# Smallest pitch for a double-sided cylinder capacitor

A double-sided cylinder stores charge on the inner and the outer sidewall of a hollow electrode. Each pitch must therefore hold four dielectric films, two electrode walls and two pieces of plate. A solid pillar needs two films and no core. The derivation below turns this count into the smallest pitch of each shape, shows that the bounds can be reached, and finds the height that a pillar needs to replace a cylinder.

## 1. Premises and conventions

**Array.** The capacitors are identical and stand on a plane lattice. Two lattice vectors of equal length $p$ enclose an angle $\theta$ with $\pi/3\le\theta\le\pi/2$. The limits are the hexagonal and the square array. The length $p$ is the pitch, measured from centre to centre.

**Shape.** All sidewalls are vertical and all cross-sections are concentric circles, the same at every height. One horizontal section then decides whether the capacitors fit.

**Layers.** The dielectric has the same thickness $t$ on every electrode sidewall. The plate fills the space that the electrodes and the dielectric leave free.

**Cylinder.** The storage electrode is a tube of wall thickness $w$. From the axis outward the layers are plate core, dielectric, electrode wall, dielectric.

**Pillar.** The storage electrode is a solid rod. From the axis outward the layers are electrode and dielectric.

**Requirements.** The plate between the dielectric surfaces of two neighbours must be at least $g>0$ thick. The plate core of a cylinder must be at least $c>0$ in diameter. The rod of a pillar must be at least $d>0$ in diameter.

The actual dimensions may exceed these requirements, so they get their own symbols: $y$ for the gap, $x$ for the core diameter and $\delta$ for the rod diameter. A design fits if $y\ge g$ and, according to its shape, $x\ge c$ or $\delta\ge d$.

## 2. The nearest neighbours set the gap

First, no two centres are closer than $p$. The vector between two centres is $m\mathbf a_1+n\mathbf a_2$ with integers $m,n$ that are not both zero. Its squared length is

$$
|m\mathbf a_1+n\mathbf a_2|^2=p^2\left(m^2+n^2+2mn\cos\theta\right).
$$

In the stated range of angles $0\le\cos\theta\le 1/2$, so $2mn\cos\theta\ge-|mn|$. Hence

$$
m^2+n^2+2mn\cos\theta\;\ge\; m^2+n^2-|mn|=(|m|-|n|)^2+|mn|.
$$

The right-hand side is a non-negative integer. It vanishes only if $|m|=|n|$ and $mn=0$, which means $m=n=0$. For two different centres it is therefore at least 1, and their distance is at least $p$. The choice $m=1$, $n=0$ attains this distance.

Next, let each capacitor, including its outer dielectric, occupy a disc of radius $\rho$. Take two discs with centres $A$ and $B$ at a distance $s\ge2\rho$, a point $P$ in the first disc and a point $Q$ in the second. The triangle inequality gives

$$
s\le |AP|+|PQ|+|QB|\le \rho+|PQ|+\rho ,
$$

so $|PQ|\ge s-2\rho$. Equality holds when $P$ and $Q$ are the points of the two circles that face each other on the line $AB$. The thinnest plate between two capacitors is thus $s-2\rho$. It is smallest for nearest neighbours, where $s=p$:

$$
y=p-2\rho .
$$

This holds for every lattice angle in the stated range. The angle enters the cell area, which is the area of the parallelogram spanned by the lattice vectors:

$$
A_{\text{cell}}=p^2\sin\theta .
$$

## 3. The bound for the cylinder

Going outward from the axis, the radius grows by half the core diameter, one film, one wall and one more film:

$$
\rho_{\text{cyl}}=\frac{x}{2}+t+w+t .
$$

Doubling gives the outer diameter $2\rho_{\text{cyl}}=x+4t+2w$. The factor 4 arises because a diameter crosses the inner film twice and the outer film twice. Inserting this in $y=p-2\rho$ gives

$$
x+y=p-4t-2w .
$$

Core and gap share what the films and walls leave over.

**Necessity.** If the design fits, then $x\ge c$ and $y\ge g$. Adding the two gives $x+y\ge c+g$, and therefore

$$
p\ge p_{\text{cyl}},\qquad p_{\text{cyl}}=4t+2w+g+c .
$$

**Sufficiency.** Let $p\ge p_{\text{cyl}}$ and choose $x=c$. Then $y=p-4t-2w-c\ge g$, and both requirements are met.

So $p_{\text{cyl}}$ is the smallest pitch of the cylinder. At $p=p_{\text{cyl}}$ the design has no freedom left: $x=c$ and $y=g$.

Small changes of the dimensions shift the bound by

$$
\Delta p_{\text{cyl}}=4\,\Delta t+2\,\Delta w+\Delta g+\Delta c .
$$

Per unit of thickness, the dielectric counts twice as much as the wall and four times as much as the gap or the core. Solving the bound for $t$ gives the thickest dielectric that a cylinder can carry at a given pitch:

$$
t_{\max}=\frac{p-2w-g-c}{4}.
$$

A cylinder with a dielectric of positive thickness requires $t_{\max}>0$.

## 4. The bound for the pillar

A diameter of the pillar crosses the rod once and the film twice, so $2\rho_{\text{pil}}=\delta+2t$. The gap relation becomes

$$
\delta+y=p-2t .
$$

With $\delta\ge d$ and $y\ge g$ it follows that

$$
p\ge p_{\text{pil}},\qquad p_{\text{pil}}=2t+d+g .
$$

Conversely, if $p\ge p_{\text{pil}}$, the choice $\delta=d$ leaves $y=p-2t-d\ge g$. This bound can be reached too.

## 5. When shrinking forces the change of shape

The difference of the two bounds is

$$
p_{\text{cyl}}-p_{\text{pil}}=(c+2t+2w)-d=D_0-d,\qquad D_0=c+2t+2w .
$$

Here $D_0$ is the outer diameter of the electrode tube in the smallest cylinder. The gap $g$ cancels because both shapes need it. If the smallest permitted rod is thinner than this tube, $d<D_0$, the pillar has the smaller bound. There are then three ranges of pitch:

| Pitch | Cylinder | Pillar |
|---|---|---|
| $p\ge p_{\text{cyl}}$ | fits | fits |
| $p_{\text{pil}}\le p<p_{\text{cyl}}$ | does not fit | fits |
| $p<p_{\text{pil}}$ | does not fit | does not fit |

Now let $p$ shrink while $t$, $w$, $g$, $c$ and $d$ stay fixed. Both bounds stay where they are, and the pitch passes $p_{\text{cyl}}$ first. From there down to $p_{\text{pil}}$ the pillar is the one of the two shapes that fits. Under the condition $d<D_0$, shrinking at fixed film thickness therefore forces the change from cylinder to pillar.

## 6. The height that the change costs

The pillar gives up the inner sidewall. To find the cost, add these premises: the electrode and the plate are equipotentials, the dielectric has one uniform and linear permittivity $\varepsilon$, and the sidewalls alone are counted, with a purely radial field.

**One film.** Consider a film of thickness $t$ whose inner surface has diameter $b$. Let the inner conductor carry the charge $\lambda$ per unit height. Gauss's law for a coaxial surface of radius $r$ gives the field $E=\lambda/(2\pi\varepsilon r)$. The voltage across the film is

$$
V=\int_{b/2}^{b/2+t}\frac{\lambda}{2\pi\varepsilon r}\,dr=\frac{\lambda}{2\pi\varepsilon}\ln\!\left(1+\frac{2t}{b}\right),
$$

and the capacitance per unit height is

$$
C'(b)=\frac{\lambda}{V}=\frac{2\pi\varepsilon}{\ln(1+2t/b)} .
$$

Its derivative is positive:

$$
\frac{dC'}{db}=2\pi\varepsilon\,\frac{2t}{b\,(b+2t)\,\ln^2(1+2t/b)}>0 .
$$

A larger diameter gives more capacitance per height.

**Pillar.** The film surrounds the rod, so $b=\delta$. Capacitance is largest for the thickest rod that fits, which means $y=g$ and

$$
\delta(p)=p-2t-g .
$$

**Cylinder.** The inner film surrounds the core, so $b=x$. The outer film surrounds the tube, so $b=x+2t+2w$. Both films lie between the same two potentials, and their capacitances add:

$$
C'_{\text{cyl}}=C'(x)+C'(x+2t+2w).
$$

Both terms grow with $x$, so again $y=g$ is the best choice. The tube then has the outer diameter $x+2t+2w=p-2t-g=\delta(p)$. At equal pitch the best cylinder and the best pillar have the same outer diameter of the electrode and the same outer capacitance. The cylinder has the inner capacitance in addition.

**Height ratio.** Take the smallest cylinder, with $p=p_{\text{cyl}}$, $x=c$ and tube diameter $D_0$, and let its height be $h_{\text{cyl}}$. A pillar at pitch $p$ has the same total capacitance if $h_{\text{pil}}\,C'(\delta(p))=h_{\text{cyl}}\,[C'(c)+C'(D_0)]$. The permittivity cancels:

$$
\frac{h_{\text{pil}}(p)}{h_{\text{cyl}}}=\left[\frac{1}{\ln(1+2t/c)}+\frac{1}{\ln(1+2t/D_0)}\right]\ln\!\left(1+\frac{2t}{\delta(p)}\right).
$$

At $p=p_{\text{cyl}}$, where $\delta=D_0$, this reduces to

$$
\frac{h_{\text{pil}}(p_{\text{cyl}})}{h_{\text{cyl}}}=1+\frac{\ln(1+2t/D_0)}{\ln(1+2t/c)}>1 .
$$

The second term is the lost inner sidewall. As $p$ falls further, $\delta(p)$ falls, the logarithm grows, and the pillar must become taller still.

## 7. Numerical illustration

Take a ZrO₂ dielectric of $t=$ 5 nm, a TiN electrode wall of $w=$ 4 nm, a plate gap of $g=$ 3 nm and a plate core of $c=$ 3 nm. The smallest permitted rod diameter is assumed to be $d=$ 12 nm. The target pitch is 30 nm.

Walking from one cylinder axis to the next at the smallest pitch adds the layers in this order:

| Layer | Thickness (nm) | Distance from first axis at its end (nm) |
|---|---|---|
| half core | 1.5 | 1.5 |
| inner dielectric | 5.0 | 6.5 |
| electrode wall | 4.0 | 10.5 |
| outer dielectric | 5.0 | 15.5 |
| plate gap | 3.0 | 18.5 |
| outer dielectric | 5.0 | 23.5 |
| electrode wall | 4.0 | 27.5 |
| inner dielectric | 5.0 | 32.5 |
| half core | 1.5 | 34.0 |

The smallest pitch of the cylinder is $p_{\text{cyl}}=$ 34.0 nm. For the pillar with the assumed smallest rod it is $p_{\text{pil}}=$ 25.0 nm. The target pitch lies between the two.

At the target pitch the films and walls of a cylinder would leave 2.0 nm for core and gap together, while 6.0 nm are required. The cylinder does not fit. It would fit if the dielectric were no thicker than $t_{\max}=$ 4.0 nm. A pillar with the full dielectric thickness fits, with a rod of up to $\delta=$ 17.0 nm.

The model of Section 6 gives the height. Replacing the smallest cylinder by a pillar at the same pitch, where the rod diameter is $D_0=$ 21.0 nm, requires 1.27 times the height for equal capacitance. At the target pitch the factor is 1.50. In return, at a fixed lattice angle, the cell area falls to 0.779 of its value at $p_{\text{cyl}}$.

The height ratio $h_{\text{pil}}(p)/h_{\text{cyl}}$ is plotted against the pitch of the pillar from $p_{\text{pil}}$ to $p_{\text{cyl}}$, with $t=$ 5 nm, $w=$ 4 nm, $g=$ 3 nm and $c=$ 3 nm held fixed. As the pitch shrinks, the ratio climbs ever more steeply, from 1.27 at $p_{\text{cyl}}$ to 1.97 at $p_{\text{pil}}$, where the rod has its smallest permitted diameter of 12 nm.

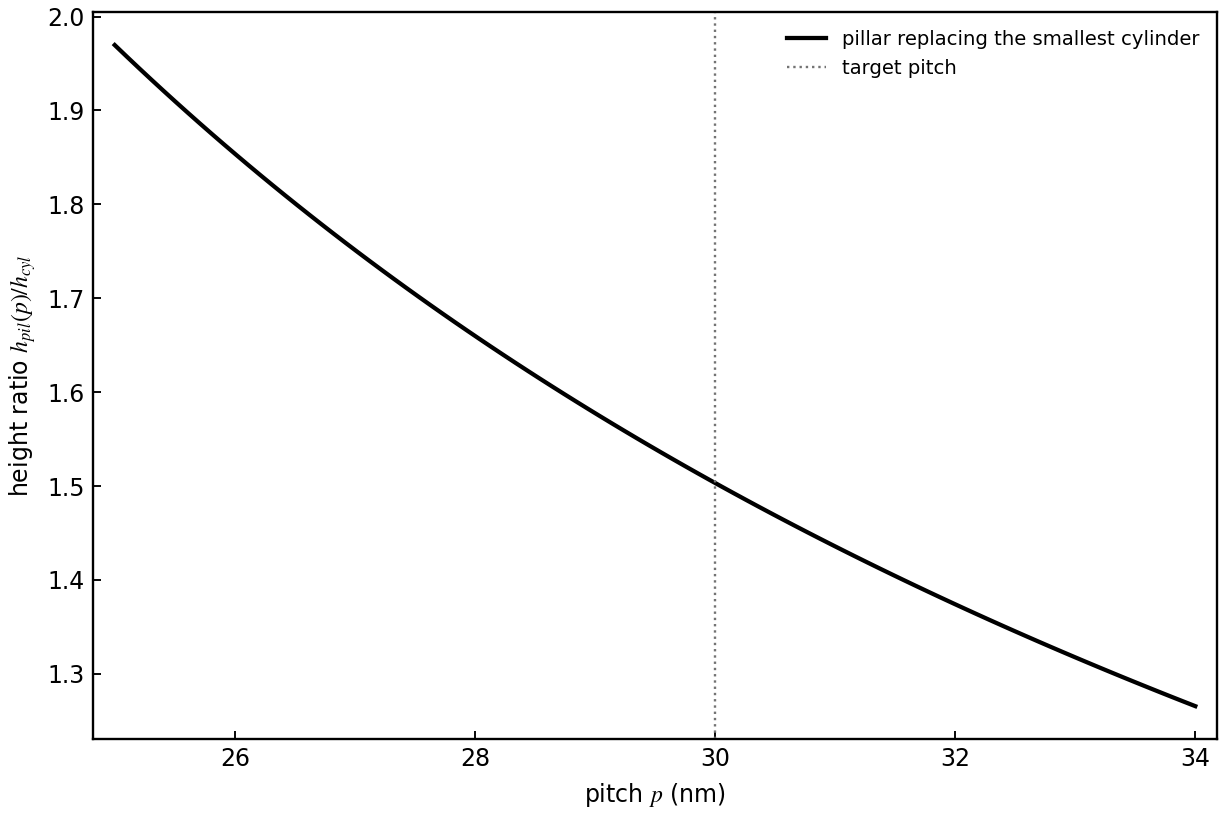

